# Why does a parabola misplace the correlation peak of a grating with 8 pixels per period?

**Question.** I measure the position of a copper grating in a camera image. The grating period is 1600 nm in the object plane. The sensor has 16 raw pixels per period, and I bin them in pairs, so 8 binned pixels remain per period. I correlate one period of the image with a cosine of the same period, take the largest correlation value and its two neighbours, and put a parabola through the three points. The vertex is my position.

To check the procedure I computed a noise-free sinusoidal image, shifted by 460 nm. The parabola returned 457.96 nm. There is no noise and no distortion in this test, so where does the difference come from? Does it depend on contrast or background? Are there shifts without it, and can I remove it?

---

**Answer.** The difference comes from fitting a parabola to a cosine. Your eight pixels and one harmonic form a model small enough to solve completely. The solution gives the error in closed form, shows that contrast and background cancel, and supplies the correction.

## The model: eight pixels, one harmonic

Let $x$ run across the grating lines in object-plane coordinates. The period is $P$, the binned pixel pitch is $p=P/8$, and all angles are in radians. Pixel $j$ is centred at $x=jp$ and has width $p$. The model image is

$$
I(x)=a+b\cos\frac{2\pi(x-s)}{P},\qquad b>0,
$$

where $s$ is the shift to be found, positive towards larger $j$. For the numbers below I take an assumed background $a$ of 1000 counts and an assumed amplitude $b$ of 400 counts. These describe a model grating image; no optical property of copper enters.

**Binning.** Let the raw pixels adjoin without gaps and respond uniformly. The mean signal of a binned pixel is then the average of $I(x)$ over its width:

$$
I_j=\frac1p\int_{(j-1/2)p}^{(j+1/2)p} I(x)\,dx
= a+bS\cos\left(\frac{\pi j}{4}-\varphi\right),
$$

$$
S=\frac{\sin(\pi/8)}{\pi/8},\qquad \varphi=\frac{2\pi s}{P}.
$$

Averaging over the width of a binned pixel multiplies the amplitude by $S$, which is 0.9745 here, and leaves the phase $\varphi$ unchanged. The image is still a sampled cosine with the right shift, so the averaging within a pixel does not cause your error.

For your shift of 460 nm the eight signals are:

| Pixel $j$ | Signal (counts) |
|---:|---:|
| 0 | 909.0 |
| 1 | 1203.7 |
| 2 | 1379.0 |
| 3 | 1332.4 |
| 4 | 1091.0 |
| 5 | 796.3 |
| 6 | 621.0 |
| 7 | 667.6 |

**Correlation.** The reference is $r_j=\cos(\pi j/4)$. Correlating over one period gives

$$
C_k=\sum_{j=0}^{7} I_j\,r_{j-k}.
$$

The background drops out because the eight values of the reference sum to zero. In the remaining term, write the product of cosines as half the sum of two cosines. One has the argument $\pi k/4-\varphi$ for every $j$; the other advances by $\pi/2$ per pixel and sums to zero over the period. Therefore

$$
C_k=B\cos\left(\frac{\pi k}{4}-\varphi\right),\qquad B=4bS. \tag{1}
$$

Now split the shift into whole pixels and a remainder,

$$
s=k_0p+d,\qquad |d|\le \frac p2,\qquad \delta=\frac{2\pi d}{P}=\frac{\pi d}{4p}.
$$

Since $|\delta|\le\pi/8$ while the samples are $\pi/4$ apart in phase, $C_{k_0}$ is a largest sample. At $|d|=p/2$ it shares that rank with one neighbour.

## Solving for the vertex

Call the three values $C_-$, $C_0$ and $C_+$, at $q=-1,0,1$ pixels from $k_0$. The parabola through them is

$$
y(q)=C_0+\frac{C_+-C_-}{2}\,q+\frac{C_++C_--2C_0}{2}\,q^2 .
$$

Setting $y'(q)=0$ and multiplying by $p$ gives the estimated offset

$$
\hat d=\frac{p}{2}\,\frac{C_+-C_-}{2C_0-C_+-C_-}. \tag{2}
$$

From equation (1), the three values are

$$
C_0=B\cos\delta,\qquad
C_\pm=\frac{B}{\sqrt2}\left(\cos\delta\pm\sin\delta\right).
$$

The numerator of the fraction in (2) is $\sqrt2\,B\sin\delta$, and its denominator is $(2-\sqrt2)B\cos\delta$. The factor $B$ cancels, and $\sqrt2/(2-\sqrt2)=\sqrt2+1$. The eight-pixel result is

$$
\boxed{\;\hat d=\frac{\sqrt2+1}{2}\;p\,\tan\frac{\pi d}{4p}\;} \tag{3}
$$

Neither $a$ nor $b$ survives. Changing the background or the contrast of this noise-free image does not change the error.

**Your test shift.** The pixel pitch is 200 nm, so 460 nm means $k_0=2$ and $d$ = 60 nm. The correlation values are:

| $k$ | $C_k$ (counts) |
|---:|---:|
| 1 | 814.7 |
| 2 | 1516.1 |
| 3 | 1329.4 |

Equation (2) turns them into $\hat d$ = 57.96 nm, and equation (3) gives the same value. Adding two whole pixels returns your 457.96 nm. The error, estimate minus truth, is -2.04 nm.

## Comparison with the general statement

Let the sampled correlation be $A+B\cos[2\pi(x-d)/P]$ with $B>0$, any constant $A$, and any $P>2p$. Define

$$
\beta=\frac{\pi p}{P},\qquad \delta=\frac{2\pi d}{P}=\frac{2\beta d}{p}.
$$

The samples at $-p,0,p$ give

$$
C_+-C_-=2B\sin2\beta\,\sin\delta,
$$

$$
2C_0-C_+-C_-=2B(1-\cos2\beta)\cos\delta .
$$

Because $\sin2\beta/(1-\cos2\beta)=1/\tan\beta$, equation (2) becomes

$$
\boxed{\;\hat d=\frac{p\,\tan(2\pi d/P)}{2\tan(\pi p/P)},\qquad |d|\le\frac p2\;} \tag{4}
$$

For $P=8p$ the denominator contains $\tan(\pi/8)=\sqrt2-1$, whose reciprocal is $\sqrt2+1$. Equation (4) then reduces to equation (3). The small model agrees with the general statement for every $d$ in the interval.

## Where the error vanishes, and its sign

Write the error as $e(d)=\hat d-d$. It is zero at three places:

- At $d=0$, the two outer samples are equal, so the vertex is at the centre.
- At $d=p/2$, the samples $C_0$ and $C_+$ are equal, so the vertex lies midway between them.
- At $d=-p/2$, the same holds for $C_0$ and $C_-$.

There are no other zeros in the interval. On $0<d<p/2$ the tangent in (4) is strictly convex, so $\hat d$ lies below the straight line joining its end values. Those end values are 0 and $p/2$, and the line is $\hat d=d$. Hence $e<0$ for $0<d<p/2$. Since $e$ is odd, $e>0$ for $-p/2<d<0$. The parabola pulls the peak towards the central sample on both sides.

At which sub-pixel offsets does the parabola go wrong, and in which direction? The plot shows the error $e$ against $d/p$ for a period of 1600 nm and 8 pixels per period. The curve is zero at the centre and at both ends, positive on the left and negative on the right, and your test shift, at $d/p$ = 0.3, lies close to its minimum.

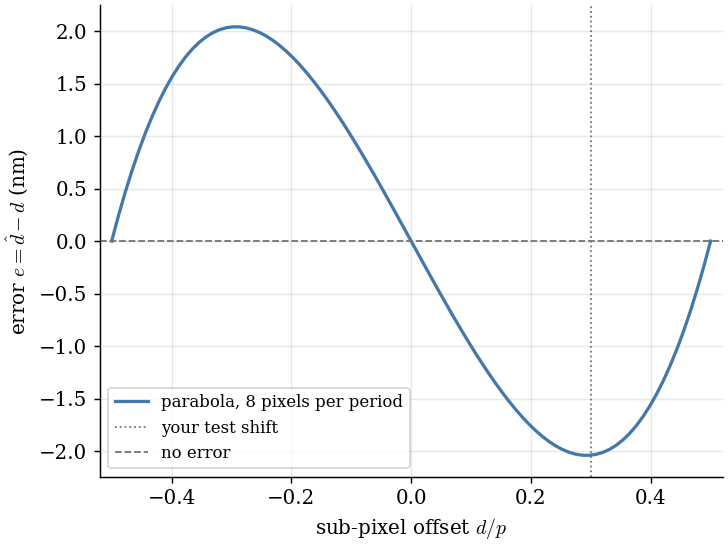

The error repeats when $s$ grows by one pixel, because $d$ then returns to the same value while $k_0$ increases by one.

## The largest error, and the effect of binning

The slope of (4) is

$$
\frac{d\hat d}{dd}=\frac{\beta}{\tan\beta\,\cos^2\delta}. \tag{5}
$$

The error is extremal where this slope equals 1. With

$$
T=\sqrt{\frac{\tan\beta}{\beta}-1},
$$

the positive solution is $\tan\delta_*=T$, and therefore

$$
\frac{d_*}{p}=\frac{\arctan T}{2\beta},\qquad
\frac{|e|_{\max}}{p}=\frac{\arctan T}{2\beta}-\frac{T}{2\tan\beta}. \tag{6}
$$

The slope increases with $d$ for $d>0$, so this is the single minimum of $e$ on that side.

Keeping your period of 1600 nm and changing the binning gives:

| Pixels per period | Pitch $p$ (nm) | $d_*/p$ | Largest error (pixels) | Largest error (nm) |
|---:|---:|---:|---:|---:|
| 16, unbinned | 100 | 0.290 | 0.00249 | 0.249 |
| 8, binned by 2 | 200 | 0.293 | 0.0102 | 2.04 |
| 4, binned by 4 | 400 | 0.307 | 0.0453 | 18.1 |

The trend follows from expanding (4) for small $p/P$ at fixed $u=d/p$. To leading order,

$$
e\simeq-\frac{\pi^2}{3}\,\frac{p^3}{P^2}\,u(1-4u^2). \tag{7}
$$

At fixed period and fixed $u$, doubling the pitch multiplies this leading term by 8. The full formula gives a ratio of 8.19 between the largest errors in nanometres for 8 and 16 pixels per period, and 8.87 between those for 4 and 8.

## What this does to an overlay reading

Suppose two gratings of this period, one in each layer, are evaluated in the same way. Their offsets from the nearest sample are $d_1$ and $d_2$. The overlay is the second position minus the first, so its error is

$$
\Delta=e(d_2)-e(d_1).
$$

It cancels if the offsets are equal. It reaches its largest magnitude, twice $|e|_{\max}$, when the offsets are $d_*$ and $-d_*$. For 8 pixels per period that is 4.08 nm.

A zero of $e$ does not make the response to a small displacement correct. For $P=8p$, equation (5) gives the slopes

$$
\left.\frac{d\hat d}{dd}\right|_{d=0}=\frac{\pi(\sqrt2+1)}{8},\qquad
\left.\frac{d\hat d}{dd}\right|_{d=p/2}=\frac{\pi\sqrt2}{4},
$$

which are 0.9481 and 1.111. A true displacement of 10 nm starting at $d=0$ is read as 9.49 nm. The same displacement ending at $d=p/2$ is read as 10.9 nm. A calibration at one sub-pixel position therefore does not supply the scale factor for another.

## Does the grating image have to be a pure cosine?

For your procedure, no. Your reference contains one harmonic, and the correlation selects from the image. Add terms of order $n$, proportional to $\cos(2\pi nx/P-\psi_n)$ with any phase $\psi_n$. On eight pixels, such a term advances by $n\pi/4$ per pixel. Its product with the reference contains two cosines, advancing by $(n-1)\pi/4$ and $(n+1)\pi/4$. Both sum to zero over the period unless $n-1$ or $n+1$ is a multiple of 8.

Orders 2 to 6 therefore leave every $C_k$ unchanged. If the image contains no order above 6, equation (3) still holds, with $s$ defined by the phase of the first harmonic. Order 7 is the first higher order that enters: on this pixel grid it takes the same values as a cosine of order 1 with reversed phase.

## Removing the error

You know $P$ and $p$, so equation (4) can be inverted. Inserting (2) gives

$$
\boxed{\;d=\frac{P}{2\pi}\arctan\left[\tan\left(\frac{\pi p}{P}\right)\frac{C_+-C_-}{2C_0-C_+-C_-}\right]\;} \tag{8}
$$

The principal arctangent is the right branch, because $|\delta|\le\beta<\pi/2$.

This uses the same three correlation values as the parabola. With the values from your test it returns $d$ = 60.00 nm, and hence a total shift of 460.00 nm. If you have stored the parabola results and not the correlation values, use the equivalent form for 8 pixels per period:

$$
d=\frac{4p}{\pi}\arctan\left[2(\sqrt2-1)\frac{\hat d}{p}\right].
$$

Apply it to the sub-pixel part $\hat d$, before adding the whole pixels $k_0p$. For a noise-free sinusoidal correlation of known period, this removes the error at every sub-pixel offset.